Question: Where does the logarithm in the charge-pumping current come from, and which traps does it count?

I pulse the gate of a silicon p-MOSFET between two levels, one in inversion and one in accumulation, with a trapezoidal waveform. Source, drain and well are grounded, and I read a DC current at the well. The current is larger after negative-bias stress, and it drops when I slow the pulse edges at fixed frequency. Why do the edge times matter, and why logarithmically? Which edge belongs to the electrons in a p-channel device? What part of the band gap am I measuring, and how do I get the trap density if I don't know the capture cross sections?

Answer

A trap adds one elementary charge per cycle to the current if it keeps its captured carrier until the opposite carrier arrives. The edge times set how long it has to keep it, and so select a window of trap energies. The seven problems below build this up from a single trap.

Conventions: q is the positive elementary charge, kT the thermal energy, f the pulse frequency and A the gate area. E is the electron energy at the interface, increasing toward the conduction band, Eᵢ is the intrinsic level and nᵢ the intrinsic density. Dit is the number of traps per unit area and per unit energy.

The traps are independent. Each has one level, holds one electron or none, and exchanges carriers directly with the silicon bands. Any degeneracy factor is absorbed in E. Free carriers obey Boltzmann statistics and share one thermal velocity vth, and the capture cross sections σₙ and σₚ do not depend on energy or field. The n-type well supplies the electrons, and the p-type source and drain supply the holes.

Problem 1. How fast does a trap emit?

Find the electron and hole emission rates eₙ and eₚ of a trap at energy E.

Solution. Let θ be the probability that the trap holds an electron, and let n and p be the carrier densities at the surface. Electron capture and hole emission fill the trap, while hole capture and electron emission empty it:

dθ/dt = (σₙ vth n + eₚ)(1 − θ) − (σₚ vth p + eₙ)θ.   (1)

In equilibrium at Fermi level EF we have n = nᵢ exp[(EF − Eᵢ)/kT], p = nᵢ²/n and (1 − θ)/θ = exp[(E − EF)/kT]. Detailed balance with each band requires σₙ vth n(1 − θ) = eₙθ and σₚ vth pθ = eₚ(1 − θ). The Fermi level cancels:

eₙ = σₙ vth nᵢ exp[(E − Eᵢ)/kT],
eₚ = σₚ vth nᵢ exp[(Eᵢ − E)/kT].   (2)

We take these rates to hold out of equilibrium too. To write them symmetrically, define

σ = √(σₙσₚ),   ν = σ vth nᵢ,   x = (E − E₀)/kT,

where E₀ = Eᵢ + (kT/2) ln(σₚ/σₙ). Then eₙ = ν exp(x) and eₚ = ν exp(−x).

Problem 2. How long does the trap have for emitting?

The gate voltage ramps linearly from VL up to VH in a time t_rise, and back down in a time t_fall. The amplitude is ΔVg = VH − VL. The pulse spans the threshold voltage VT and the flat-band voltage VFB, so that VL < VT < VFB < VH. Adopt a model with three regimes:

(a) Above VFB, electron capture fills the traps at once.
(b) Below VT, hole capture empties them at once.
(c) Between VT and VFB there is no capture. Free and emitted electrons go to the well, and free and emitted holes go to source and drain, without recombining.

Find the time spent in regime (c) on each edge, and state what "at once" requires.

Solution. A linear ramp spends the fraction r = |VT − VFB|/ΔVg of its duration between the two voltages. The falling edge starts with filled traps, which can emit electrons. The rising edge starts with empty traps, which can emit holes. The two emission times are therefore

tₑ = t_fall |VT − VFB|/ΔVg,
tₕ = t_rise |VT − VFB|/ΔVg.   (3)

Here "rise" means toward more positive gate voltage. The more positive level draws electrons to the surface for either channel type, so (3) holds for an n-channel device as well.

Let Nd be the donor density of the well, and define threshold by p = Nd at the surface. Then n ≥ Nd in regime (a) and p ≥ Nd in regime (b). Capture is fast on the time scale of the pulse if

σₙ vth Nd t ≫ 1 and σₚ vth Nd t ≫ 1,   (4)

where t is the shortest of tₑ, tₕ and the two plateau durations. Under this condition capture also outpaces any emission rate up to the order of 1/tₑ or 1/tₕ.

Problem 3. How much charge does one trap pump per cycle?

Find the net number w(E) of electrons that the trap takes from the well in one period, and express the current through it.

Solution. Abbreviate

λ = eₙ + eₚ,   a = eₙ/λ,   b = eₚ/λ,   g = eₙeₚ/λ,

so that a + b = 1. In regime (c), equation (1) reduces to dθ/dt = eₚ − λθ. Counting t from the entry into that regime, its solutions are

falling edge, starting at θ = 1:   θ = b + a exp(−λt),
rising edge, starting at θ = 0:   θ = b[1 − exp(−λt)].

The number of electrons returned to the well on an edge is ∫eₙθ dt. This gives

falling edge:   g tₑ + a²[1 − exp(−λtₑ)],
rising edge:   g tₕ − ab[1 − exp(−λtₕ)].

When accumulation begins, the trap is refilled by capturing 1 − b[1 − exp(−λtₕ)] electrons on average. Subtracting the two emitted amounts and using b − ab = b², we get

w = 1 − a²[1 − exp(−λtₑ)] − b²[1 − exp(−λtₕ)] − g(tₑ + tₕ).   (5)

The trap ends the period in the state in which it began, so it has also taken a net number w of holes from source and drain. The free carriers return to where they came from and add nothing to the mean current. With no leakage through the gate or the junctions,

Icp = q f A ∫ Dit(E) w(E) dE.   (6)

A positive Icp is a conventional current that enters at source and drain and leaves at the well.

Problem 4. Find the energy window and the current.

Assume νtₑ ≪ 1 and νtₕ ≪ 1, meaning that a trap at E₀ has a small chance of emitting during an edge. Simplify w, replace it by a sharp window, and evaluate (6) for uniform Dit.

Solution. In terms of x,

λ = 2ν cosh x,   a = 1/[1 + exp(−2x)],   b = 1/[1 + exp(2x)].

Also g = ν/(2 cosh x) ≤ ν/2, so the last term of (5) drops out under the assumption. Three ranges remain. For x of order one, λtₑ and λtₕ are small and w → 1. For large positive x we have a → 1, b → 0 and λ → eₙ, so w → exp(−eₙtₑ). For large negative x, likewise, w → exp(−eₚtₕ). One expression covers all three:

w = exp(−eₙtₑ) + exp(−eₚtₕ) − 1.   (7)

A trap high in the gap hands its electron back to the well before the holes arrive. A trap low in the gap hands its hole back before the electrons arrive. The traps in between carry the current.

For the sharp window, replace each exponential by 1 where the product of rate and time is below one, and by 0 where it is above. By (2), the conditions eₙtₑ = 1 and eₚtₕ = 1 put the upper and lower limits at

Eₑ = Eᵢ − kT ln(σₙ vth nᵢ tₑ),
Eₕ = Eᵢ + kT ln(σₚ vth nᵢ tₕ).   (8)

Now w = 1 between Eₕ and Eₑ, and w = 0 outside. The width of the window is

ΔE = Eₑ − Eₕ = 2kT ln[1/(vth nᵢ √(σₙσₚtₑtₕ))],   (9)

which is positive because ν√(tₑtₕ) ≪ 1. Equation (6) gives Icp = q f A Dit ΔE, that is,

Icp = 2 q f A Dit kT ln[1/(vth nᵢ √(σₙσₚtₑtₕ))].   (10)

This is the two-level charge-pumping current, with tₑ and tₕ from (3). The logarithm is the inverse of the exponential in (2): multiplying an emission time by a given factor moves the corresponding limit inward by kT times the logarithm of that factor.

VT and VFB enter through their difference. A fixed oxide charge that shifts both by the same amount therefore leaves Icp unchanged, as long as the pulse still spans them.

Problem 5. What changes if the window keeps its smooth edges?

Integrate (7) without the step replacement. Take both limits to lie many kT inside the gap, so that the integral can be extended to infinity.

Solution. At the upper limit put u = eₙtₑ = exp[(E − Eₑ)/kT], so that dE = kT du/u. The area under exp(−u), minus the area under the step, is

kT { ∫₀¹ [exp(−u) − 1] du/u + ∫₁^∞ exp(−u) du/u }.

Integrating each term by parts turns this into

kT ∫₀^∞ exp(−u) ln u du = −γkT,

where γ = 0.5772 is Euler's constant. The lower limit loses the same area. The effective limits are thus Eₑ − γkT and Eₕ + γkT, the effective width is W = ΔE − 2γkT, and

Icp = q f A Dit W = 2 q f A Dit kT { ln[1/(vth nᵢ σ √(tₑtₕ))] − γ }.   (11)

This is (10) with σ replaced by the apparent cross section

σ* = exp(γ) σ = 1.78 σ.

Fitting the same currents with (10) or with (11) gives the same Dit and the same width of the counted window. The cross section returned by (10) is σ*, and the one that appears in the rate equation is σ.

Problem 6. Separate the trap density from the cross sections.

(i) For uniform Dit, find Dit and σ from two currents I₁ and I₂, taken at the same frequency with t_rise = t_fall = t₁ and t_rise = t_fall = t₂. (ii) For nonuniform Dit, find what is measured by varying one edge alone.

Solution. (i) With equal edge times t, equation (11) reads

Icp = S ln[1/(vth nᵢ σ* r t)],   S = 2 q f A Dit kT.

The current is a straight line in ln t with slope −S. Its slope and height give

S = (I₁ − I₂)/ln(t₂/t₁),
Dit = S/(2 q f A kT),
σ* = exp(−I₁/S)/(vth nᵢ r t₁),
W = 2kT Icp/S.   (12)

Neither Dit nor W requires a value of vth, nᵢ or a cross section. The ratio σₙ/σₚ does not appear at all: by (8), changing it at fixed σ moves both limits by the same amount.

(ii) From (7), ∂w/∂ln tₑ = −u exp(−u). Since tₑ is proportional to t_fall, equation (6) gives

−∂Icp/∂ln t_fall = q f A ∫ Dit(E) u exp(−u) dE.

The weight u exp(−u) has area kT. Its moments follow from the integral in Problem 5 and from ∫₀^∞ exp(−u) (ln u)² du = γ² + π²/6. It is centred at Eₑ − γkT and has standard deviation πkT/√6. If Dit is linear in E across this weight, then

−∂Icp/∂ln t_fall = q f A kT Dit(Eₑ − γkT).

The same steps at the lower limit give

−∂Icp/∂ln t_rise = q f A kT Dit(Eₕ + γkT).

The fall time thus probes the upper limit of the window and the rise time the lower one, each with an energy resolution of πkT/√6.

Problem 7. A silicon p-MOSFET after negative-bias stress.

A device with A = 10⁻⁶ cm² is pulsed at T = 300 K and f = 100 kHz between VL = −1.2 V and VH = 1.4 V, with plateaus of equal length. Rise and fall times are equal, first t₁ = 100 ns and then t₂ = 1000 ns. Take these made-up readings:

Before stress: VFB = 0.90 V, VT = −0.40 V, I₁ = 220 pA, I₂ = 182 pA.
After stress: VFB = 0.88 V, VT = −0.43 V, I₁ = 1275 pA, I₂ = 1046 pA.

The band gap of silicon at this temperature is Eg = 1.12 eV (compiled value, Wing 2021). The assumed model parameters are vth = 10⁷ cm/s, Nd = 10¹⁸ cm⁻³, and equal effective densities of states Nc = Nv = 2.5 × 10¹⁹ cm⁻³. Assume also that in each state of the device Dit is uniform, all traps share one cross section σₙ = σₚ, and the trap population stays fixed during the readings.

Find the trap density created by the stress and the energy window in which it is counted, and check the premises.

Solution. Here kT = 25.9 meV. With Nc = Nv the intrinsic level lies at midgap, and the model has nᵢ = Nc exp(−Eg/2kT) = 9.78 × 10⁹ cm⁻³. Equations (12) give the following.

Before stress:
r = 0.500
S = 16.5 pA
Dit = 1.99 × 10¹⁰ cm⁻² eV⁻¹
σ* = 3.3 × 10⁻¹⁶ cm², σ = 1.9 × 10⁻¹⁶ cm²
W = 0.689 eV at t₁ and 0.570 eV at t₂

After stress:
r = 0.504
S = 99.5 pA
Dit = 1.20 × 10¹¹ cm⁻² eV⁻¹
σ* = 5.5 × 10⁻¹⁶ cm², σ = 3.1 × 10⁻¹⁶ cm²
W = 0.663 eV at t₁ and 0.544 eV at t₂

In both states the slower edges narrow the window by 2kT ln(t₂/t₁) = 0.119 eV, which accounts for the drop from I₁ to I₂.

Now the premises. The plateaus last at least 4000 ns, longer than any of the emission times. The smallest value of the product in (4) is 93, well above one. The largest value of νtₑ is 1.5 × 10⁻⁵, well below one. The limits (8) stay at least 7.8 kT away from the band edges. As a check on the steps from (5) to (11), insert the stressed Dit and σ into the unsimplified weight (5) and integrate (6) numerically across the gap. This returns 1275 pA at t₁ and 1046 pA at t₂, matching the readings.

The stress multiplies the current at t₁ by 5.80 and the trap density by 6.03. The current ratio is the smaller of the two because the product σr has grown, which narrows the window by (9).

For the stressed model device at t₁, the effective window runs from 0.331 eV below midgap to 0.331 eV above it and covers 59 % of the gap. Within it the stress has added

ΔDit = 1.00 × 10¹¹ cm⁻² eV⁻¹,

which amounts to ΔDit W = 6.64 × 10¹⁰ new interface traps per cm².

The flat top of w(E), where each trap pumps one charge per cycle, marks the traps that are counted. The curves show the unsimplified weight (5) across the gap for the stressed device at T = 300 K, with equal rise and fall times of t₁ = 100 ns and of t₂ = 1000 ns, and the vertical lines are the effective limits at t₁. Slowing the edges moves each flank inward by kT ln(t₂/t₁) = 59.5 meV, so the area W under the curve, and with it the current, falls logarithmically with the edge time.

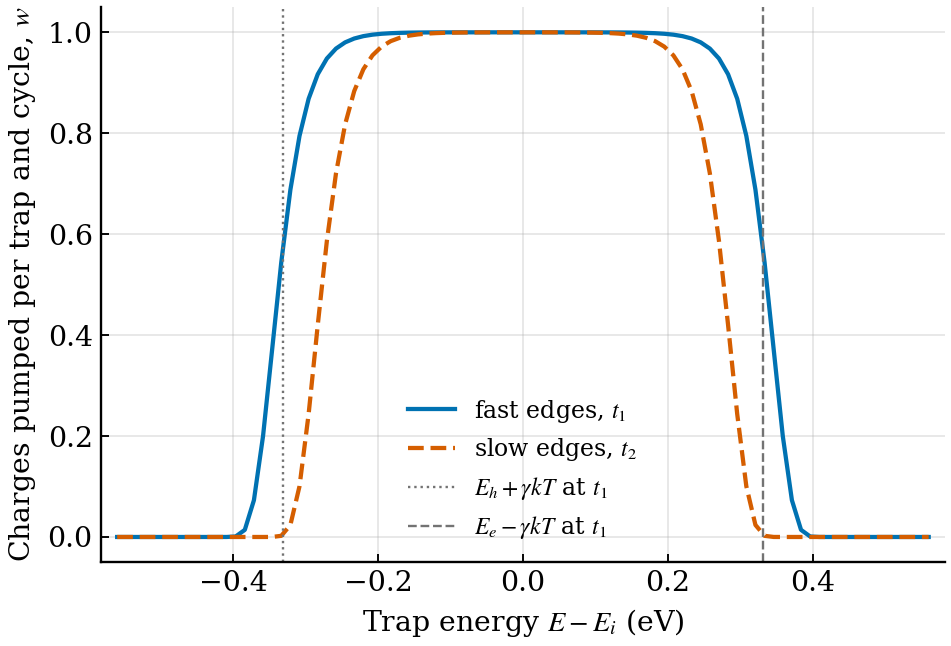

